Two hydrogen atoms stand with their protons 1.4 bohr apart. Describe the bond by the simplest covalent trial state, that of Heitler and London. Each electron occupies an unaltered 1s orbital, and the state is the equal, positive sum of two assignments: electron 1 on the left atom and electron 2 on the right, or the reverse. The spins form a singlet.

Measure all energies from two separated atoms. Three ingredients then fix the binding energy.

- Either assignment alone has the mean energy $Q=-0.0023$ hartree.
- The assignments are not orthogonal. Their overlap is $S^2=0.57$, where $S$ is the overlap of the two orbitals.
- The cross term between them is $A=S^2\,(1/R+w-2u)$, where $R$ is the proton distance.

The bracket in $A$ is the electrostatics of an overlap cloud, the product of the two orbitals scaled to unit charge. Panel (a) shows its shape. The cloud is attracted to each proton with strength $u$, the protons repel each other with $1/R$, and $w$ is the repulsion between two such clouds, one per electron. Panel (b) shows these terms as positive sizes, so the signs must be put in by hand.

**By how much does this trial state bind the two atoms at 1.4 bohr?** (1 hartree = 27.2 eV)

- **A.** about 0.06 eV
- **B.** about 2.9 eV
- **C.** about 4.5 eV
- **D.** about 8.5 eV

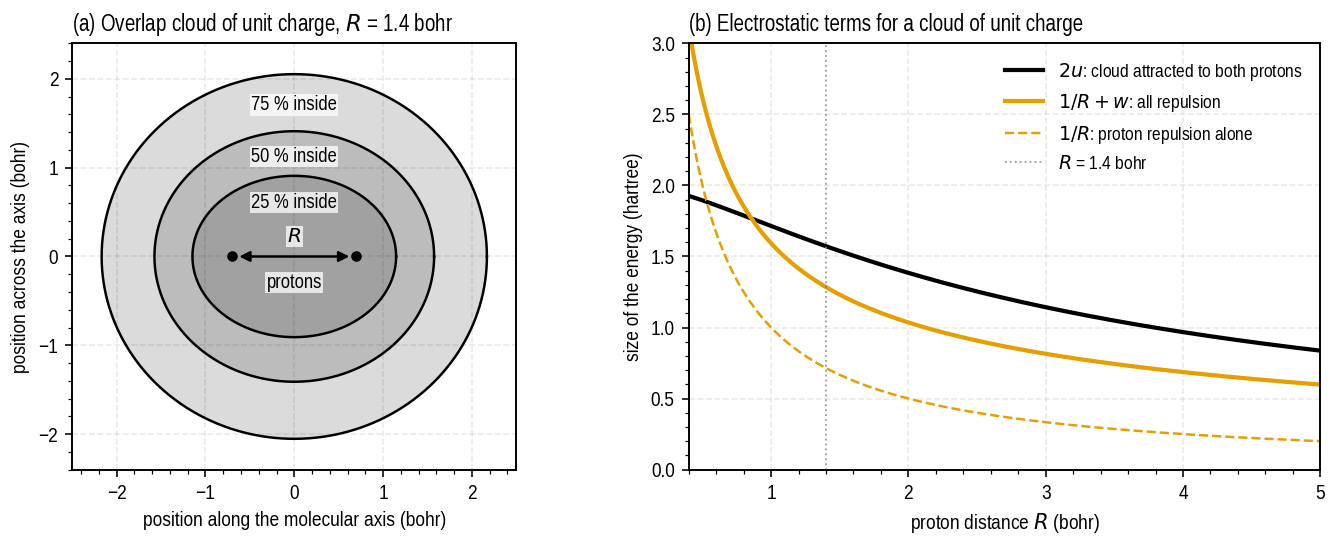

**Answer: B**

Follow the dotted line in panel (b) and measure the vertical distance from the black curve down to the solid orange one. Call it $g$, in hartree. Black lies higher, so attraction wins and $A=-S^2g$.

The mean energy of a sum of two overlapping states needs the norm of that sum. Two diagonal terms and two cross terms stand above; two ones and two overlaps stand below:

$$E=\frac{2Q+2A}{2+2S^2}=\frac{Q+A}{1+S^2}.$$

The part due to $A$ is therefore $-g\times0.57/1.57$, or $-0.36\,g$. In electronvolts, the binding is $9.8\,g$, plus 0.04 eV from $Q$. Put in your reading of $g$. An error of 0.02 hartree moves the result by only 0.2 eV, too little to reach another option.

**Why A fails.** This is $Q$ alone, the energy of one assignment without its partner. It describes two neutral, undistorted charge clouds pushed into each other, whose attractions and repulsions almost cancel at this distance. Nearly all the binding comes from the cross term, which exists only because the electrons can be assigned in two ways.

**Why C fails.** This is $Q+A$ without the denominator, as if the two assignments were orthogonal. With an overlap of 0.57 they are far from it, and the omission inflates the binding by a factor of 1.57. The result happens to fall near the exact well depth of H₂, roughly 4.7 eV, but that agreement comes from two errors offsetting each other: a missing norm and a trial state that is too simple. Even at its own best distance, 1.64 bohr, this state binds by only 3.16 eV.

**Why D fails.** This value results from measuring down to the dashed curve, which leaves out the repulsion between the electrons. The distance between the two orange curves on the dotted line is that missing piece, $w$. Its inverse is a typical separation of two electrons distributed like the cloud, about 1.8 bohr. Compare this with panel (a): it is slightly more than the half-widths of the contour that holds 50 % of the charge. A cloud compact enough to be held strongly by both protons must also repel its twin strongly.

Option D can be rejected on principle too. A trial state never lies below the exact ground state, and the separated atoms are described exactly here. The calculated binding therefore cannot exceed the exact well depth.

**What the gap contains.** The curves are labelled as electrostatic terms, yet $g$ does not measure a fall in potential energy. Each 1s orbital solves the Schrödinger equation of its own atom, so its kinetic energy and the attraction to its own proton have been replaced together by the atomic energy. Kinetic energy is thus hidden in the bracket. Separated out at 1.4 bohr, the kinetic energy of this singlet lies 0.155 hartree below that of the two atoms, while its potential energy lies 0.049 hartree above.

That division belongs to orbitals frozen at their atomic size. In the real molecule at its equilibrium distance, the virial theorem demands the opposite: the kinetic energy is higher than in the separated atoms and the potential energy is lower. The frozen-orbital state can give a reasonable first estimate of the binding while getting the signs of both its parts wrong.